Capacitive coupling through a floating gate

A charge on one dot shifts the levels of a second dot through a conducting wire that touches neither. The five problems below derive the size of this shift, its dependence on wire length, and the signal it gives in a single-electron transistor (SET).

Conventions
• e > 0 is the elementary charge; N electrons carry the charge −eN.
• Node 1 is the dot, node 2 the second dot or SET island, node f the floating gate. Each is an equipotential.
• a is the capacitance between 1 and f, b that between 2 and f. Nodes 1 and 2 have no direct capacitance.
• C₁, C₂ and Cf are total capacitances: C₁ includes a, C₂ includes b, and Cf includes both.
• All other electrodes are held at fixed voltages. The charge on f is constant.
• Level spacings from quantum confinement are left out of the energies.

PROBLEM 1. From charges to a mutual energy

Write the charge balance of the three nodes. Show that the mutual charging energy, defined by
E_m = F(1,1) − F(1,0) − F(0,1) + F(0,0),
is e² times an element of the inverse capacitance matrix. Here F(N₁,N₂) is the electrostatic free energy, including the work done by the voltage sources, and N₁, N₂ count added electrons.

Solution

Each node's charge is the sum of capacitance times voltage difference over its neighbours. Moving the fixed electrode voltages to the charge side gives

C₁V₁ − aVf = q₁ + Q₁
−aV₁ + CfVf − bV₂ = qf + Qf
−bVf + C₂V₂ = q₂ + Q₂

Each Q is a sum of capacitance times electrode voltage, so it is constant here. Let K be the inverse of the symmetric matrix on the left. Then Vᵢ = Σⱼ Kᵢⱼ(qⱼ + Qⱼ).

At fixed electrode voltages, bringing charge dqᵢ to node i costs Vᵢ dqᵢ. Integration gives, up to a constant,

F = ½ Σᵢⱼ (qᵢ + Qᵢ) Kᵢⱼ (qⱼ + Qⱼ).

In the double difference every term that depends on N₁ alone or on N₂ alone cancels. The cross term is K₁₂(−eN₁)(−eN₂), so

E_m = e²K₁₂.

The offsets Q and the constant charge on f have dropped out: they move the levels but leave the coupling unchanged.

PROBLEM 2. Eliminating the floating gate

Find K₁₂ in terms of the five capacitances.

Solution

The middle equation gives Vf = (aV₁ + bV₂ + qf + Qf)/Cf. Inserting this in the other two leaves a two-node problem with the matrix

[ C₁ − a²/Cf    −ab/Cf ]
[ −ab/Cf    C₂ − b²/Cf ]

The floating gate therefore acts as a mutual capacitance ab/Cf, and it lowers both total capacitances. The determinant is

(C₁ − a²/Cf)(C₂ − b²/Cf) − a²b²/Cf² = D/Cf,
D = C₁C₂Cf − a²C₂ − b²C₁,

because the two terms in a²b²/Cf² cancel. The off-diagonal element of the inverse is (ab/Cf)/(D/Cf), hence

E_m = e²ab / (C₁C₂Cf − a²C₂ − b²C₁).

With positive a and b the energy is positive: an electron on one dot raises the cost of adding one to the other.

PROBLEM 3. Dependence on wire length

Let the wire have length L and capacitance κ per unit length to the fixed electrodes, so that Cf = a + b + κL. Keep a, b, C₁, C₂ and κ independent of L. Find E_m(L), its long-wire limit and its weak-coupling form.

Solution

Dividing D by C₁C₂ gives

D/(C₁C₂) = κL + a(1 − a/C₁) + b(1 − b/C₂).

Define the offset length

ℓ₀ = [a(1 − a/C₁) + b(1 − b/C₂)]/κ.

Then

E_m(L) = e²ab / [C₁C₂κ(L + ℓ₀)].

Since a ≤ C₁ and b ≤ C₂, ℓ₀ is not negative. For L ≫ ℓ₀ the energy falls as 1/L:

E_m → e²ab/(C₁C₂κL).

At finite length this limiting formula is larger than E_m by the factor 1 + ℓ₀/L. The local exponent is

−d ln E_m/d ln L = L/(L + ℓ₀),

which approaches 1 from below when ℓ₀ > 0.

For weak coupling, define η = a²/(C₁Cf) + b²/(C₂Cf). Factoring C₁C₂Cf out of D gives

E_m = [e²ab/(C₁C₂Cf)] / (1 − η).

When η ≪ 1, the prefactor in square brackets suffices. Because Cf grows with L, a long wire makes η small even if a/C₁ and b/C₂ are not small.

PROBLEM 4. What the SET sees

Node 2 is now a metallic SET island. By what fraction s of a Coulomb-oscillation period does one extra electron on the dot shift the SET peaks? Keep N₁ fixed while a gate is swept.

Solution

The energy to add an electron to the island is μ₂ = F(N₁,N₂+1) − F(N₁,N₂). One more electron on the dot raises μ₂ by E_m. One more electron on the island raises it by E₂ = e²K₂₂. From the two-node matrix of Problem 2,

E₂ = e²(C₁ − a²/Cf)/(D/Cf) = e²(C₁Cf − a²)/D.

Gate voltages enter μ₂ linearly through the offsets Q. A full period compensates E₂, and the dot electron requires compensation of E_m. Therefore

s = E_m/E₂ = ab/(C₁Cf − a²).

C₂ has cancelled. A larger total island capacitance at fixed a, b, C₁ and Cf reduces E_m and E₂ in the same proportion.

Check by induced charge: hold V₂ constant and add −e to the dot. Its potential changes by −e/(C₁ − a²/Cf), and the mutual capacitance ab/Cf then induces +es on node 2, with the same s.

PROBLEM 5. A silicon dot read through a 300 nm floating gate

A silicon dot is sensed by a metallic SET at 1.0 K. Take these assumed model parameters:

C₁ = 10 aF (dot)
C₂ = 40 aF (SET island)
a = 3 aF (dot to floating gate)
b = 8 aF (island to floating gate)
κ = 0.1 aF/nm (wire to fixed electrodes)

Find the mutual energy, the peak shift and the effect of a longer wire. Then find the change in mean island charge when the SET starts at a charge degeneracy.

Solution

Step 1: coupling. The gate's total capacitance is Cf = a + b + κL = 41 aF. Problem 2 gives

E_m = 0.250 meV.

The weak-coupling prefactor alone gives 0.234 meV, with η = 0.0610.

Step 2: length. The offset length is ℓ₀ = 85 nm, and the local exponent is 0.779. The limiting 1/L formula would give 0.320 meV, which is too large by the factor 1.28. Doubling the wire length leaves a fraction

(L + ℓ₀)/(2L + ℓ₀) = 0.562

of the coupling, more than one half. To halve E_m, L + ℓ₀ must double, which requires a wire of length 2L + ℓ₀ = 685 nm.

The full E_m flattens for wires shorter than ℓ₀, while the limiting 1/L formula keeps rising. Both are plotted against wire length on logarithmic axes, together with the weak-coupling prefactor, at fixed C₁ = 10 aF, C₂ = 40 aF, a = 3 aF, b = 8 aF and κ = 0.1 aF/nm. The limiting formula lies above the full result and the prefactor below it, and all three draw together as the wire gets longer.

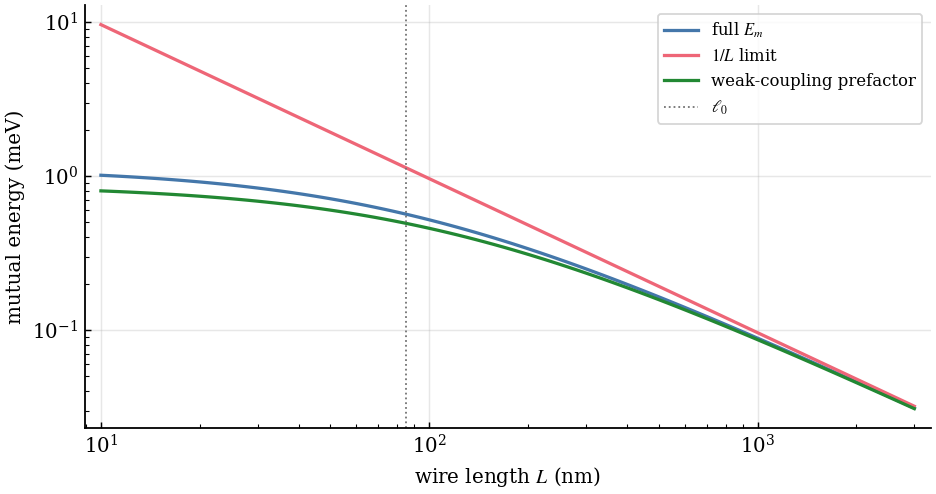

Step 3: peak shift. The island's addition energy is E₂ = 4.17 meV, so

s = 0.0599.

One dot electron moves the SET peaks by 5.99 percent of a period.

Step 4: thermal response. Set the source-drain bias to zero. With no extra electron on the dot, tune the SET so that its states with N₂ and N₂ + 1 electrons are equally probable. Assume an island level spacing far below k_BT, so that their probability ratio is exp(−Δμ/k_BT), where Δμ is μ₂ measured from the lead's chemical potential.

An electron arriving on the dot changes Δμ from 0 to E_m. The probability p of the extra island electron changes from 1/2 to

p = 1/[1 + exp(E_m/k_BT)] = 0.0523.

The two-state treatment is justified here: the next charge state lies E₂ − E_m above the state with N₂ electrons, which is 45.5 k_BT.

The mean number of electrons on the island therefore falls by 1/2 − p = 0.448. This is the model's charge response to one electron on the dot, carried by the floating gate alone.